\section*{Random oxide charge and threshold spread: comments in the margin}

\paragraph{Beside ``randomly placed charge'': what is assumed.}
The gate is an equipotential plane at $x=0$ and the channel surface an equipotential plane at $x=t$. A uniform dielectric of permittivity $\varepsilon$ fills the gap, the gate area is $A$, and no field flux leaves through the side faces. Threshold is the gate voltage at which the channel surface has a fixed potential and the semiconductor holds a fixed total charge.

The dielectric contains fixed charges $+q$ and $-q$, with $q>0$ and mean volume densities $n_+$ and $n_-$. Their numbers in one device are independent Poisson variables with means $n_\pm At$. Their depths are independent and uniform between $0$ and $t$. The standard deviation over devices of this kind is
\begin{equation}
\sigma_{V_t}=\frac{q}{\varepsilon}\sqrt{\frac{(n_++n_-)\,t^3}{3A}} .
\label{eq:result}
\end{equation}
If all charges have one sign, the sum reduces to their density $n$.

\paragraph{Beside ``each charge shifts the threshold'': why depth enters and lateral position does not.}
Put one charge $Q$ at depth $x_1$, and let $v$ be the change in gate voltage that restores threshold. Let $\psi(x)$ be the resulting change in potential, averaged over the area at depth $x$. Since no flux crosses the side faces, the lateral derivatives in Poisson's equation integrate to zero:
\begin{equation}
\varepsilon\,\psi''(x)=-\frac{Q}{A}\,\delta(x-x_1).
\end{equation}
The threshold condition requires $\psi(t)=0$ and, by Gauss's law, $\psi'(t)=0$. Hence $\psi'=0$ between the charge and the channel, and $\psi'=Q/(\varepsilon A)$ between the gate and the charge. With $\psi(0)=v$ this gives
\begin{equation}
v=-\frac{Q\,x_1}{\varepsilon A}.
\label{eq:single}
\end{equation}
A positive charge lowers the threshold voltage. The lateral coordinates have dropped out through the averaging, without any smearing of the charge itself.

\paragraph{Beside ``the mean shift'': where cancellation is correct.}
Let $V_+$ and $V_-$ be the shifts due to the positive and the negative charges. The mean depth is $t/2$, so
\begin{equation}
\langle V_++V_-\rangle=-\frac{q\,(n_+-n_-)\,t^2}{2\varepsilon}.
\label{eq:mean}
\end{equation}
The signed density appears because the mean is linear in each charge.

\paragraph{Beside the numerical case: a model HfSiON layer.}
The layer is 2 nm thick under a gate of 50 nm by 20 nm. Its relative permittivity is assumed to be 12. Residual nitrogen centres are assumed to carry $+e$ or $-e$, so $q=e$, with assumed densities $n_+=$ 0.01 nm$^{-3}$ and $n_-=$ 0.008 nm$^{-3}$. The mean numbers per device are then 20.0 positive and 16.0 negative centres. Equation~(\ref{eq:mean}) gives a mean shift of −6.03 mV.

\paragraph{WRONG ATTEMPT: the following argument and its answer are false.}
\begin{quote}
Each kind of charge alone has the variance $q^2n_\pm t^3/(3\varepsilon^2A)$. Positive and negative charges compensate each other, as they do in the mean. The negative contribution is therefore subtracted:
\begin{equation}
\mathrm{Var}(V_++V_-)=\mathrm{Var}(V_+)-\mathrm{Var}(V_-)
\qquad\mbox{(wrong)} .
\label{eq:wrongline}
\end{equation}
The threshold spread follows as
\begin{equation}
\sigma_{\mathrm{wrong}}=\frac{q}{\varepsilon}\sqrt{\frac{(n_+-n_-)\,t^3}{3A}}
\qquad\mbox{(wrong)} ,
\label{eq:wrong}
\end{equation}
which is 3.48 mV for the model layer.
\end{quote}

\paragraph{Beside the wrong answer: the symptom.}
The positive centres alone give a spread of 7.79 mV. According to the attempt, adding a second, independent source of randomness has reduced this to 3.48 mV. An independent addition cannot reduce a variance.

Two changes of density expose the same fault. If $n_->n_+$, the quantity under the root in (\ref{eq:wrong}) is negative, although a variance cannot be. If $n_+=n_->0$, the formula predicts no spread at all. Yet a device with one positive charge at depth $a$ and one negative charge at depth $b$ has the shift $-q(a-b)/(\varepsilon A)$, which differs from zero whenever $a\neq b$. Such devices occur with nonzero probability, so the spread cannot vanish.

\paragraph{Beside the faulty line: what happens to the minus sign.}
The fault is in (\ref{eq:wrongline}). For any two variables with finite variances,
\begin{equation}
\mathrm{Var}(V_++V_-)=\mathrm{Var}(V_+)+\mathrm{Var}(V_-)
+2\,\mathrm{Cov}(V_+,V_-).
\end{equation}
The sign of the negative charge is already contained in $V_-$, and squaring removes it from $\mathrm{Var}(V_-)$. A variance of the sum below $\mathrm{Var}(V_+)+\mathrm{Var}(V_-)$ requires a negative covariance. Independence of the two kinds makes the covariance zero. Overall neutrality on average, $n_+=n_-$, does not alter this: it fixes the means and creates no correlation.

\paragraph{Beside the mended derivation: why the mean square depth appears.}
Take one kind of charge. Let $M$ be its number in a device, $\lambda=nAt$ the mean of $M$, and $S=x_1+\dots+x_M$ the sum of the depths. A single uniform depth has mean $t/2$ and variance $t^2/12$. For given $M$, the sum $S$ therefore has mean $Mt/2$ and variance $Mt^2/12$. The law of total variance, with $\mathrm{Var}(M)=\lambda$ for a Poisson number, gives
\begin{equation}
\mathrm{Var}(S)=\lambda\,\frac{t^2}{12}+\lambda\,\frac{t^2}{4}
=\lambda\,\frac{t^2}{3}=\frac{nAt^3}{3}.
\label{eq:compound}
\end{equation}
The first term comes from random depths and the second from the random number. By (\ref{eq:single}), the shift is $\mp qS/(\varepsilon A)$ for the two kinds, so either sign leads to the factor $q^2/(\varepsilon A)^2$. Adding the independent contributions yields
\begin{equation}
\mathrm{Var}(V_++V_-)=\frac{q^2}{\varepsilon^2A^2}
\left(\frac{n_+At^3}{3}+\frac{n_-At^3}{3}\right)
=\frac{q^2(n_++n_-)\,t^3}{3\varepsilon^2A},
\end{equation}
and the square root is (\ref{eq:result}).

How does the spread change when negative centres are added to a fixed density of positive ones? The plot shows (\ref{eq:result}) and the wrong formula (\ref{eq:wrong}) against $n_-/n_+$, with $n_+=$ 0.01 nm$^{-3}$ and the thickness, gate area and permittivity of the model layer held fixed. Both curves start at 7.79 mV, the spread of the positive centres alone, but the correct one rises to 11.0 mV at $n_-=n_+$, while the wrong one falls to zero there.

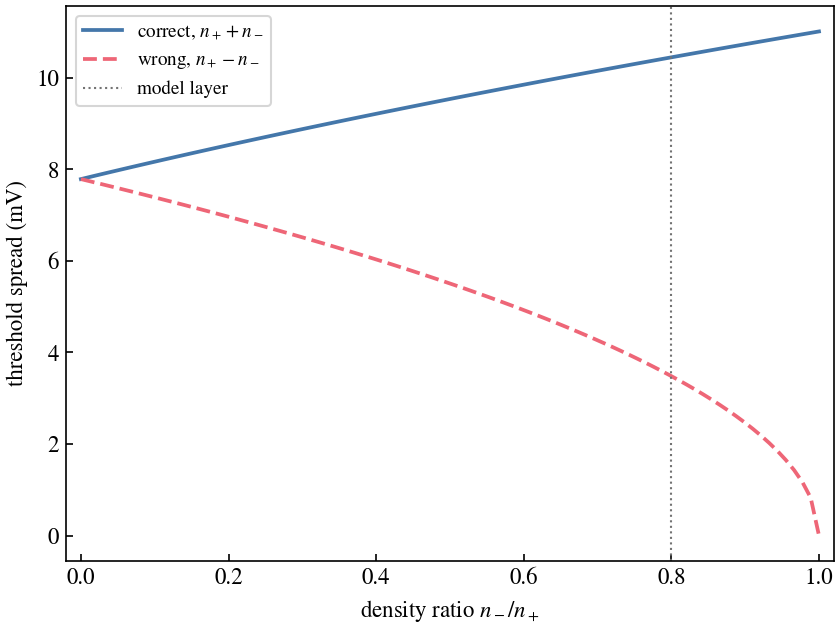

\paragraph{Beside the factor $1/3$: what the word ``independent'' leaves open.}
Charges can have independent depths while their numbers are the same in every device. The second term in (\ref{eq:compound}) is then absent, $t^2/3$ becomes $t^2/12$, and the spread is half of (\ref{eq:result}). The factor $1/3$ thus belongs to Poisson numbers together with uniform depths.

\paragraph{Beside the interface sheet: the same sum at one depth.}
Let the charges lie at the channel interface, with independent Poisson numbers of means $N_+A$ and $N_-A$. Every depth equals $t$, and the number fluctuation alone remains:
\begin{equation}
\sigma_{\mathrm{sheet}}=\frac{q\,t}{\varepsilon}\sqrt{\frac{N_++N_-}{A}} .
\end{equation}
For the same mean number of charges, $N_\pm=n_\pm t$, this is $\sqrt3$ times the spread of the volume distribution. Here too the densities of opposite charges add.

\paragraph{Beside the final number: the size of the error.}
For the model HfSiON layer, (\ref{eq:result}) gives 10.4 mV, against 3.48 mV from the wrong attempt. The error is 6.96 mV, an understatement by 66.7 per cent of the correct spread. For $n_+>n_-$ the ratio is
\begin{equation}
\frac{\sigma_{V_t}}{\sigma_{\mathrm{wrong}}}
=\sqrt{\frac{n_++n_-}{n_+-n_-}},
\end{equation}
which equals 3.00 here. Thickness, permittivity and area cancel from it, so changing them does not repair the wrong estimate. Since the variance varies as $1/A$, a gate area chosen from the wrong formula to meet a prescribed spread would be too small by a factor of 9.00.